\section*{Noise limit of film stress from a wafer scan}

\subsection*{1. Premises and conventions}

\textbf{Substrate.} A flat plate of uniform thickness $h_s$, linearly elastic and isotropic in its plane, with Young's modulus $E_s$ and Poisson ratio $\nu_s$. Its edges are free. The coordinate $z$ runs from the mid-plane towards the film side.

\textbf{Film.} A sheet of thickness $h_f$ under uniform equibiaxial stress $\sigma$, tension positive. Its force per unit width is
\begin{equation}
f=\sigma h_f .
\end{equation}
The film is treated as a sheet at $z=h_s/2$: its own thickness is left out of the lever arm, and it carries no bending moment of its own.

\textbf{Deflection.} The height $w$ is positive towards the film side. Slopes are small, $|w'|\ll 1$, so that the curvature is $\kappa=w''$. Plate theory is linear. The film adds a spherical deflection, with the same uniform $\kappa$ in every in-plane direction. A surface that is concave on the film side has $\kappa>0$.

\textbf{Readings.} There are $N\ge 3$ readings at equal spacing $d$ along a straight line of length $L$, both ends included:
\begin{equation}
x_i=u_i d,\qquad u_i=i-\frac{N-1}{2},\qquad i=0,\dots,N-1,\qquad d=\frac{L}{N-1}.
\label{grid}
\end{equation}
Errors are independent, with mean zero and equal variance: $s_{\rm h}^2$ for a height, $s_{\rm s}^2$ for a slope (in radians). Positions carry no error. The profile of the uncoated plate is first taken as known and subtracted; Section 7 replaces it by a measured one. All sums run over $i$.

\subsection*{2. From curvature to film force}

Equibiaxial stress $\sigma_s$ in the substrate produces the in-plane strain $\varepsilon=(\sigma_s-\nu_s\sigma_s)/E_s$. Hence
\begin{equation}
\sigma_s=M_s\varepsilon,\qquad M_s=\frac{E_s}{1-\nu_s}.
\end{equation}
Bending with $\kappa>0$ shortens the film side. With mid-plane strain $\varepsilon_0$,
\begin{equation}
\varepsilon(z)=\varepsilon_0-\kappa z .
\end{equation}
No external force or moment acts on the plate, so both resultants across a section vanish. The force balance gives
\begin{equation}
\int_{-h_s/2}^{h_s/2}M_s(\varepsilon_0-\kappa z)\,dz+f=0
\quad\Rightarrow\quad \varepsilon_0=-\frac{f}{M_sh_s}.
\end{equation}
In the moment balance about the mid-plane the $\varepsilon_0$ term is odd in $z$ and integrates to zero:
\begin{equation}
-M_s\kappa\int_{-h_s/2}^{h_s/2}z^2\,dz+\frac{fh_s}{2}
=-\frac{M_s\kappa h_s^3}{12}+\frac{fh_s}{2}=0 .
\end{equation}
This is Stoney's relation,
\begin{equation}
f=\frac{M_sh_s^2}{6}\,\kappa .
\label{stoney}
\end{equation}
Tension in the film gives $\kappa>0$, in agreement with the sign convention.

\subsection*{3. Sums over the grid}

The $u_i$ lie symmetrically about zero, so sums of odd powers vanish. Define
\begin{equation}
S_2=\sum u_i^2,\qquad S_4=\sum u_i^4 .
\end{equation}
For $S_2$, expand a difference of cubes:
\begin{equation}
\left(u+\tfrac12\right)^3-\left(u-\tfrac12\right)^3=3u^2+\tfrac14 .
\end{equation}
Summed over the grid, the left side telescopes to $2(N/2)^3=N^3/4$. Thus $3S_2+N/4=N^3/4$, and
\begin{equation}
S_2=\frac{N(N^2-1)}{12}.
\label{s2}
\end{equation}
For $S_4$, use fifth powers:
\begin{equation}
\left(u+\tfrac12\right)^5-\left(u-\tfrac12\right)^5=5u^4+\tfrac52u^2+\tfrac1{16}.
\end{equation}
The left side now telescopes to $2(N/2)^5=N^5/16$. Therefore
\begin{equation}
5S_4=\frac{N^5-N}{16}-\frac{5}{2}S_2
=N(N^2-1)\left[\frac{N^2+1}{16}-\frac{5}{24}\right]
=\frac{N(N^2-1)(3N^2-7)}{48},
\end{equation}
which gives
\begin{equation}
S_4=\frac{N(N^2-1)(3N^2-7)}{240}.
\label{s4}
\end{equation}

A parabola has a nonzero mean on the grid. Remove it by defining
\begin{equation}
p_i=u_i^2-\frac{S_2}{N},\qquad \sum p_i=0,\qquad \sum u_ip_i=0 .
\label{orth}
\end{equation}
The first sum vanishes by construction, the second because its terms are odd. The squared norm is
\begin{equation}
P=\sum p_i^2=S_4-\frac{S_2^2}{N}
=N(N^2-1)\left[\frac{3N^2-7}{240}-\frac{N^2-1}{144}\right].
\end{equation}
Over the common denominator 720 the bracket has numerator $3(3N^2-7)-5(N^2-1)=4N^2-16$. Hence
\begin{equation}
P=\frac{N(N^2-1)(N^2-4)}{180}.
\label{pp}
\end{equation}
This is positive for $N\ge3$, so the curvature can be fitted.

\subsection*{4. Curvature from slopes}

A spherical deflection has a slope linear in $x$. The readings are
\begin{equation}
m_i=\theta+\kappa d\,u_i+\eta_i,\qquad \operatorname{Var}(\eta_i)=s_{\rm s}^2,
\end{equation}
with an unknown tilt $\theta$. Least squares minimises $\sum(m_i-\theta-\kappa du_i)^2$. Setting the derivative with respect to $\kappa$ to zero, and using $\sum u_i=0$, gives
\begin{equation}
\hat\kappa_{\rm s}=\frac{\sum u_im_i}{d\,S_2}
=\kappa+\frac{\sum u_i\eta_i}{d\,S_2}.
\end{equation}
Independent errors add in variance, so $\operatorname{Var}(\sum u_i\eta_i)=s_{\rm s}^2S_2$. With \eqref{s2} and $d=L/(N-1)$,
\begin{equation}
\operatorname{Var}(\hat\kappa_{\rm s})=\frac{s_{\rm s}^2}{d^2S_2}
=\frac{12s_{\rm s}^2}{NL^2}\,\frac{N-1}{N+1}.
\label{slopefinite}
\end{equation}
The last fraction tends to 1. For $N\gg1$,
\begin{equation}
\boxed{\operatorname{Var}(\hat\kappa_{\rm s})\simeq\frac{12\,s_{\rm s}^2}{NL^2}}
\label{slopelarge}
\end{equation}

\subsection*{5. Curvature from heights}

Integrating $w''=\kappa$ twice gives $w=a+bx+\kappa x^2/2$. Offset $a$ and tilt $b$ depend on how the plate lies under the instrument and are fitted too. In terms of the orthogonal functions,
\begin{equation}
y_i=A+Bu_i+Cp_i+e_i,\qquad C=\frac{\kappa d^2}{2},\qquad \operatorname{Var}(e_i)=s_{\rm h}^2 .
\label{model}
\end{equation}
Here $B=bd$, and $A=a+CS_2/N$ absorbs the mean of the parabola. Minimise
\begin{equation}
Q=\sum(y_i-A-Bu_i-Cp_i)^2 .
\end{equation}
By \eqref{orth} the second-derivative matrix of $Q$ is diagonal, with entries $2N$, $2S_2$ and $2P$. All are positive, so the stationary point is the minimum. The condition $\partial Q/\partial C=0$ reads $\sum p_iy_i-CP=0$, whence
\begin{equation}
\hat C=\frac{\sum p_iy_i}{P}=C+\frac{\sum p_ie_i}{P},\qquad
\operatorname{Var}(\hat C)=\frac{s_{\rm h}^2}{P}.
\end{equation}
Since $\hat\kappa_{\rm h}=2\hat C/d^2$, the variance acquires the factor $4/d^4$:
\begin{equation}
\operatorname{Var}(\hat\kappa_{\rm h})=\frac{4s_{\rm h}^2}{d^4P}
=\frac{720\,s_{\rm h}^2}{NL^4}\,
\frac{(N-1)^3}{(N+1)(N^2-4)} .
\label{heightfinite}
\end{equation}
One factor $N-1$ of $(N-1)^4$ has cancelled against $N^2-1$. The last fraction tends to 1, so for $N\gg1$
\begin{equation}
\boxed{\operatorname{Var}(\hat\kappa_{\rm h})\simeq\frac{720\,s_{\rm h}^2}{NL^4}}
\label{heightlarge}
\end{equation}

\textbf{Direction of the approximation.} Denominator minus numerator of the last fraction in \eqref{heightfinite} is
\begin{equation}
(N+1)(N^2-4)-(N-1)^3=4N^2-7N-3=N(4N-7)-3 .
\end{equation}
This is at least 12 for $N\ge3$. The fraction is below 1, and \eqref{heightlarge} overestimates the variance. The same holds for \eqref{slopelarge}, because $(N-1)/(N+1)<1$.

\textbf{Check by integration.} For dense readings the sum $d^4P$ becomes $N$ times the mean over the scan of the squared, mean-free parabola:
\begin{equation}
\frac{N}{L}\int_{-L/2}^{L/2}\left(x^2-\frac{L^2}{12}\right)^2dx=\frac{NL^4}{180} .
\end{equation}
Inserted into $4s_{\rm h}^2/(d^4P)$, this reproduces \eqref{heightlarge}.

\textbf{Cost of the unknown offset.} Suppose the height at $x=0$ were known and subtracted. The fit function would be $u_i^2$ in place of $p_i$, and $S_4$ would replace $P$. The variance with a fitted offset is larger by
\begin{equation}
\frac{S_4}{P}=\frac{3(3N^2-7)}{4(N^2-4)}\;\longrightarrow\;\frac94 .
\end{equation}
The unknown tilt costs nothing, because $u_i$ is orthogonal to both $p_i$ and $u_i^2$.

\subsection*{6. Why this is a limit}

Take any other linear estimator $\tilde\kappa=\sum c_iy_i$ that is unbiased for all $A$, $B$ and $\kappa$. Inserting \eqref{model} and taking the mean requires
\begin{equation}
\sum c_i=0,\qquad \sum c_iu_i=0,\qquad \sum c_ip_i=\frac{2}{d^2}.
\end{equation}
The Cauchy--Schwarz inequality $(\sum c_ip_i)^2\le P\sum c_i^2$ then yields
\begin{equation}
\operatorname{Var}(\tilde\kappa)=s_{\rm h}^2\sum c_i^2\ \ge\ \frac{4s_{\rm h}^2}{d^4P}.
\end{equation}
The bound equals \eqref{heightfinite}. Least squares therefore has the smallest variance among linear unbiased estimators. For slopes the conditions are $\sum c_i=0$ and $\sum c_iu_i=1/d$, and the same inequality gives $s_{\rm s}^2/(d^2S_2)$, which is \eqref{slopefinite}.

\subsection*{7. Noise of force and stress}

Let $M_s$, $h_s$ and $h_f$ be known without error. Equation \eqref{stoney} is linear in $\kappa$, so the standard deviation of $f$ is $M_sh_s^2/6$ times that of $\hat\kappa$. For $N\gg1$,
\begin{equation}
s_f=\frac{M_sh_s^2}{6}\,s_\kappa=
\begin{cases}
\dfrac{M_sh_s^2}{L}\,\dfrac{s_{\rm s}}{\sqrt{3N}} & \text{(slopes)},\\
\dfrac{M_sh_s^2}{L^2}\,s_{\rm h}\sqrt{\dfrac{20}{N}} & \text{(heights)}.
\end{cases}
\label{sf}
\end{equation}
The stress noise follows from $\sigma=f/h_f$:
\begin{equation}
s_\sigma=\frac{s_f}{h_f}.
\label{ssigma}
\end{equation}

\textbf{Measured baseline.} Now scan the plate before and after deposition, at the same positions and with independent errors of equal variance. Subtract the readings point by point. The original shape of the plate cancels, whatever its form. Differences in offset and tilt between the two mountings are absorbed by $A$ and $B$. Each difference has error variance $2s_{\rm h}^2$, so
\begin{equation}
s_f^{\rm(2)}=\sqrt2\,s_f,\qquad s_\sigma^{\rm(2)}=\sqrt2\,s_\sigma .
\label{two}
\end{equation}
The same factor applies to slopes.

\textbf{Noise from the scan itself.} Let $r_i$ be the residuals of the height fit. The fit removes from the errors their projections on three mutually orthogonal vectors:
\begin{equation}
\sum r_i^2=\sum e_i^2-\frac{(\sum e_i)^2}{N}-\frac{(\sum u_ie_i)^2}{S_2}-\frac{(\sum p_ie_i)^2}{P}.
\end{equation}
Each subtracted term has mean $s_{\rm h}^2$, and the first has mean $Ns_{\rm h}^2$. Hence $\sum r_i^2/(N-3)$ is an unbiased estimate of $s_{\rm h}^2$. Applied to the difference of two scans, it estimates $2s_{\rm h}^2$ and already contains the factor in \eqref{two}.

\subsection*{8. Scaling and comparison}

\textbf{Scan length.} At fixed spacing and $N\gg1$, $N\simeq L/d$. The variances become
\begin{equation}
\operatorname{Var}(\hat\kappa_{\rm s})\simeq\frac{12s_{\rm s}^2d}{L^3},\qquad
\operatorname{Var}(\hat\kappa_{\rm h})\simeq\frac{720\,s_{\rm h}^2d}{L^5}.
\end{equation}
Doubling the length lowers the standard deviation by $2^{3/2}$ for slopes and by $2^{5/2}$ for heights. Doubling $N$ at fixed length lowers it by $\sqrt2$ in both cases.

\textbf{Equivalent slope noise.} For equal $N$ and $L$, equating \eqref{slopelarge} and \eqref{heightlarge} gives
\begin{equation}
s_{\rm s}=\sqrt{60}\,\frac{s_{\rm h}}{L}.
\label{equiv}
\end{equation}
A slope instrument with less noise than this gives the smaller curvature error.

\subsection*{9. Illustration: stylus scan of coated glass}

A model glass plate of thickness 0.5 mm carries a metal film of thickness 200 nm. A stylus records 2001 heights over 20 mm. The assumed biaxial modulus of the plate is 80 GPa, and the assumed noise of one height reading is 20 nm. The results belong to this model.

With the baseline profile known, \eqref{heightlarge} gives the curvature noise
\begin{equation}
s_\kappa=\frac{s_{\rm h}}{L^2}\sqrt{\frac{720}{N}},
\end{equation}
that is, 3.00 × 10⁻⁵ m$^{-1}$. The finite-$N$ formula \eqref{heightfinite} lowers this by 0.10 \%. By \eqref{equiv}, a slope instrument with the same number of readings would match it at a noise of 7.75 $\mu$rad per reading.

Equation \eqref{sf} turns the curvature noise into a force noise $s_f$ of 0.100 N/m, and \eqref{ssigma} into a stress noise $s_\sigma$ of 0.500 MPa. If the baseline is measured by an equal scan before deposition, \eqref{two} raises the standard deviation of the film stress to 0.707 MPa.

The stress noise $s_\sigma$ for a known baseline is plotted against the scan length $L$ at a fixed spacing of 0.010 mm, for the same plate and film, with the noise per reading held at 20 nm for heights and 7.75 $\mu$rad for slopes. The height curve falls more steeply and meets the slope curve at 20 mm, the scan length of the example. With these instruments, slopes give the smaller stress noise on shorter scans and heights on longer ones.

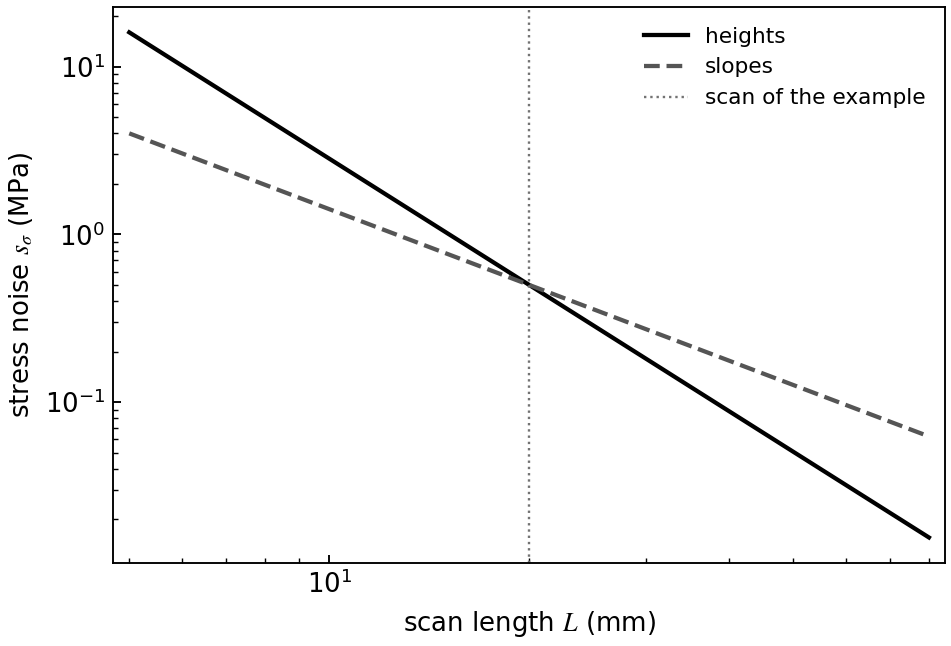

